Skewness correction to Gaussian failure rates of EUV contacts

Model and conventions

A circular contact of diameter w is exposed in a positive-tone resist. It absorbs n photons, with mean N. The count n is the one random variable of the model, and two sharp thresholds decide the outcome:

missing contact (too few photons): n ≤ k₋ = N(1 − d),
merging contact (too many photons): n ≥ k₊ = N(1 + d).

The fractional count margin obeys 0 < d < 1, with N and d such that k₋ and k₊ are positive integers. A count on a threshold is a failure. The failure probabilities per contact are P₋ and P₊. Upper signs refer to merging, lower signs to missing. Brackets ⟨…⟩ denote a mean.

Problem 1. Statistics of the absorbed count

Light of wavelength λ delivers a dose D, the mean incident energy per area within the contact. The incident photon number is Poisson distributed, and each photon is absorbed independently with probability η. Find the distribution of n, its variance and its skewness.

Solution. The mean incident number is N₀ = D(πw²/4)λ/(hc). For m incident photons the mean of exp(tn) is (1 − η + ηeᵗ)ᵐ. Averaging over m with Poisson weights gives exp[ηN₀(eᵗ − 1)]. The cumulant generating function is therefore

K(t) = ln⟨exp(tn)⟩ = N(eᵗ − 1), with N = ηN₀ = ηDπw²λ/(4hc). (1)

This is the generating function of the Poisson distribution

p(n) = exp(−N) Nⁿ/n!. (2)

The cumulants κ₁, κ₂, κ₃, … are the derivatives of K at t = 0, and each equals N. The variance is N, and the skewness is

γ = κ₃/κ₂^(3/2) = 1/√N.

Problem 2. The Gaussian estimate

Replace (2) by a continuous Gaussian of mean N and variance N, with the thresholds unchanged. Find the failure probability G and bracket it by elementary functions.

Solution. Both thresholds lie z = d√N standard deviations from the mean. With φ(u) = exp(−u²/2)/√(2π), either tail has the probability

G = ∫ φ(u) du = (1/2) erfc(z/√2),

where the integral runs from z to ∞. Since φ′ = −uφ, integration by parts over the same range gives

G = φ(z)/z − ∫ φ(u) du/u².

For u > z we have 1/u² < u/z³, so the last integral lies between 0 and φ(z)/z³. Hence

(1 − 1/z²) G₀ < G < G₀, with G₀ = exp(−Nd²/2)/(d√(2πN)). (3)

The Gaussian assigns the same exponent Nd²/2 to missing and to merging.

Problem 3. The Poisson exponents

Use K(t) to bound each Poisson tail by an exponential, and make the bound as tight as the choice of t allows.

Solution. For t > 0, Markov's inequality applied to exp(tn) gives

P(n ≥ k) ≤ exp[K(t) − tk].

For t < 0 the same expression bounds P(n ≤ k). Put k = N(1 + x), with x = ±d. The exponent N(eᵗ − 1) − tN(1 + x) is convex in t. Its derivative vanishes at t = ln(1 + x), which has the sign of x, as each tail requires. The minimum is −N f(x), where

f(x) = (1 + x) ln(1 + x) − x.

Thus

P± ≤ exp(−I±), with I± = N f(±d). (4)

Problem 4. The cubic term

Expand I± in d, compare with the Gaussian exponent, and show that the first correction is set by the skewness.

Solution. We have f(0) = f′(0) = 0 and f″(x) = 1/(1 + x). Integrating the geometric series twice gives, for |x| < 1,

f(x) = Σ (−x)ᵐ/[m(m − 1)], summed over m ≥ 2.

The two exponents are

too few photons: I₋ = N(d²/2 + d³/6 + d⁴/12 + …),
too many photons: I₊ = N(d²/2 − d³/6 + d⁴/12 − …). (5)

Define the gaps Δ₋ = I₋ − Nd²/2 and Δ₊ = Nd²/2 − I₊. The first series has positive terms; the second alternates with decreasing terms. Therefore

Δ₋ > Nd³/6 and (1 − d/2) Nd³/6 < Δ₊ < Nd³/6. (6)

Both gaps are positive, so I₊ < Nd²/2 < I₋ throughout 0 < d < 1.

To trace the cubic term, keep three cumulants in K and write y = k − κ₁. The exponent I is the stationary value of

yt − κ₂t²/2 − κ₃t³/6.

For κ₃ = 0 the stationary point is t = y/κ₂. Its shift with κ₃ does not change the stationary value at first order, so to this order

I = y²/(2κ₂) − κ₃y³/(6κ₂³).

With y = ±z√κ₂ this is z²/2 ∓ γz³/6. For the Poisson count γz³/6 = Nd³/6, the cubic term of (5).

Problem 5. The prefactors

Turn the bound (4) into an estimate of P± with a bounded error. Take z > 1.

Solution. Write each tail as its threshold term times a sum of ratios, P± = p(k±) S±.

Step 1: the threshold term. Stirling's formula for k ≥ 1 reads k! = √(2πk) (k/e)ᵏ exp(θ), with 0 < θ < 1/(12k). Inserted in (2), it gives

p(k±) = exp(−I± − θ)/√(2πk±).

Step 2: the lower sum. Put k = k₋ and r = k/N = 1 − d. For j = 0, 1, 2, …,

p(k − j)/p(k) = rʲ Π (1 − i/k), with i from 0 to j − 1.

A product of factors 1 − aᵢ with 0 ≤ aᵢ ≤ 1 lies between 1 − Σ aᵢ and 1. The ratio thus lies between rʲ[1 − j(j − 1)/(2k)] and rʲ. For j > k the ratio is zero and this lower bound is not positive, so the bounds may be summed to j = ∞. Using Σ rʲ = 1/(1 − r) and Σ rʲ j(j − 1)/2 = r²/(1 − r)³,

[1 − (1 − d)/z²]/d ≤ S₋ ≤ 1/d.

Step 3: the upper sum. Put k = k₊ and r = N/k = 1/(1 + d). Now

p(k + j)/p(k) = rʲ Π 1/(1 + i/k), with i from 1 to j.

Since 1/(1 + a) ≥ exp(−a) and exp(−a) ≥ 1 − a for a ≥ 0, the product lies between 1 − j(j + 1)/(2k) and 1. Using Σ rʲ j(j + 1)/2 = r/(1 − r)³,

(1 − 1/z²)(1 + d)/d ≤ S₊ ≤ (1 + d)/d.

Step 4: multiply. Define

A₋ = exp(−I₋)/(d√(2πN(1 − d))),
A₊ = √(1 + d) exp(−I₊)/(d√(2πN)). (7)

With exp(−θ) > 1 − 1/(12k), both tails obey

(1 − ε±) A± < P± < A±, with ε± = 1/z² + 1/(12k±). (8)

At fixed d, ε± tends to zero as N → ∞. Then P±/A± → 1, and the I± are the exponents of the tails themselves.

Problem 6. The correction to the Gaussian

Find P±/G. Give conditions under which the Gaussian overstates missing and understates merging, and find the limit in which the skewness alone fixes the correction.

Solution. Divide (7) by G₀ and call the ratios R±:

R₋ = exp(−Δ₋)/√(1 − d), R₊ = √(1 + d) exp(Δ₊). (9)

For z > 1, (3) and (8) give

(1 − ε±) R± < P±/G < R±/(1 − 1/z²).

Two sufficient conditions follow:

the Gaussian overstates missing if R₋ < 1 − 1/z²,
the Gaussian understates merging if (1 − ε₊) R₊ > 1. (10)

By (6), R₋ → 0 and R₊ → ∞ as N grows at fixed d, so both conditions hold for sufficiently large N. The order of the exponents does not suffice by itself. For N = 500 and d = 0.02, where z = 0.447, summing (2) gives P₋ = 0.338, which is above G = 0.327.

Expanding (9) with (5),

ln R± = ±Nd³/6 − Nd⁴/12 + d/2 + O(Nd⁵) + O(d²). (11)

Let z → ∞ with Nd⁴ → 0. Then d² = Nd⁴/z² → 0 and ε± → 0, and the ratio of the two sides of

P± ≈ G exp(±Nd³/6) = G exp(±γz³/6) (12)

tends to 1. This is the skewness correction. Its size is governed by γz³: in this limit the Gaussian is wrong by a factor e at z = (36N)^(1/6), although γ itself tends to zero.

Problem 7. Missing 20 nm contacts

Take w = 20 nm, N = 500, d = 0.25 and λ = 13.5 nm, with an assumed absorption probability η = 0.2. Find the model's dose, its failure probabilities, and the expected number of missing contacts among 1 × 10¹⁰.

Solution. The photon energy is hc/λ = 91.8 eV, and (1) gives D = 11.7 mJ/cm². The thresholds are k₋ = 375 and k₊ = 625. Further, z = 5.59 and γ = 0.0447.

The exponents are

Gaussian: Nd²/2 = 15.625,
cubic term: Nd³/6 = 1.302,
missing, from (4): I₋ = 17.119,
merging, from (4): I₊ = 14.465.

The probabilities per contact are

Gaussian G: 1.13 × 10⁻⁸ for either failure,
skewness correction (12): missing 3.08 × 10⁻⁹, merging 4.17 × 10⁻⁸,
estimate (7): missing 3.03 × 10⁻⁹, merging 4.17 × 10⁻⁸,
direct sum of (2): missing 2.96 × 10⁻⁹, merging 4.05 × 10⁻⁸.

The direct sums lie inside the brackets (8), whose relative widths are ε₋ = 3.22% and ε₊ = 3.21%. The next two terms of (11), which (12) omits, partly cancel here: Nd⁴/12 = 0.163 and d/2 = 0.125.

Equation (9) gives R₋ = 0.259 and R₊ = 3.57, and both conditions (10) are met. The Gaussian overstates missing by a factor G/P₋ = 3.83 and understates merging by a factor P₊/G = 3.57. At equal margins, merging is 13.7 times as probable as missing.

Expectation values add. Among 1 × 10¹⁰ contacts the expected number of missing ones is 29.6, against the Gaussian figure of 113.

Problem 8. Dose for a target rate

For the same contacts, find a mean count and a dose that guarantee P₋ < 1 × 10⁻¹² in the model. Hold d and η fixed, so that the thresholds scale with N. Compare with the Gaussian requirement.

Solution. By (8) it suffices that A₋, which decreases with N, lies below the target. Solving (7) for equality gives N = 728.6. At this margin the thresholds are integers when N is a multiple of 4, so take N = 732. The direct sum is then P₋ = 8.75 × 10⁻¹³, and (1) gives D = 17.1 mJ/cm².

Setting G equal to the target gives N = 791.7. The next multiple of 4 is 792, with D = 18.5 mJ/cm². For missing 20 nm contacts the Gaussian thus asks for 8.2% more dose than a dose that already meets the target in the Poisson model.

The mean count N, which is proportional to the dose, is varied in the figure at fixed d = 0.25 to compare the Poisson estimates A₋ and A₊ of (7) with the Gaussian G. Merging lies above the Gaussian and missing below it, each by a factor that grows with N. The missing curve therefore reaches the target of 1 × 10⁻¹² at N = 728.6, ahead of the Gaussian at N = 791.7, where merging is still above that level.

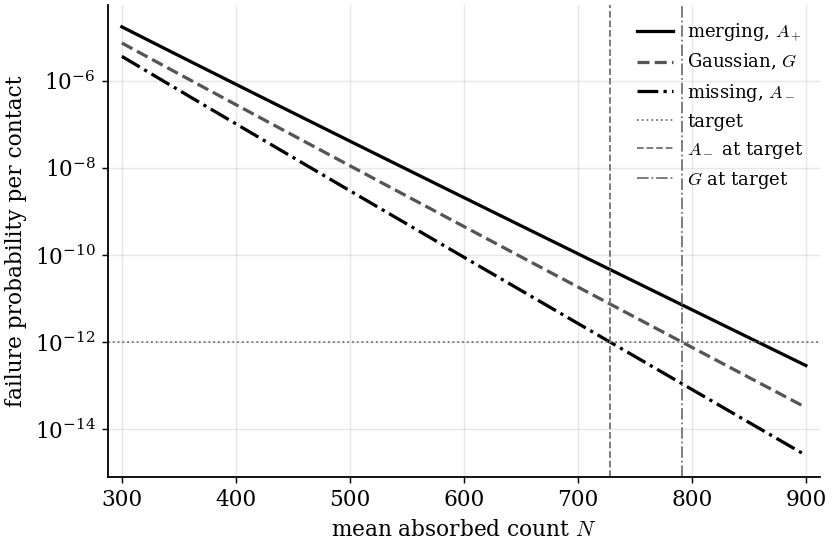

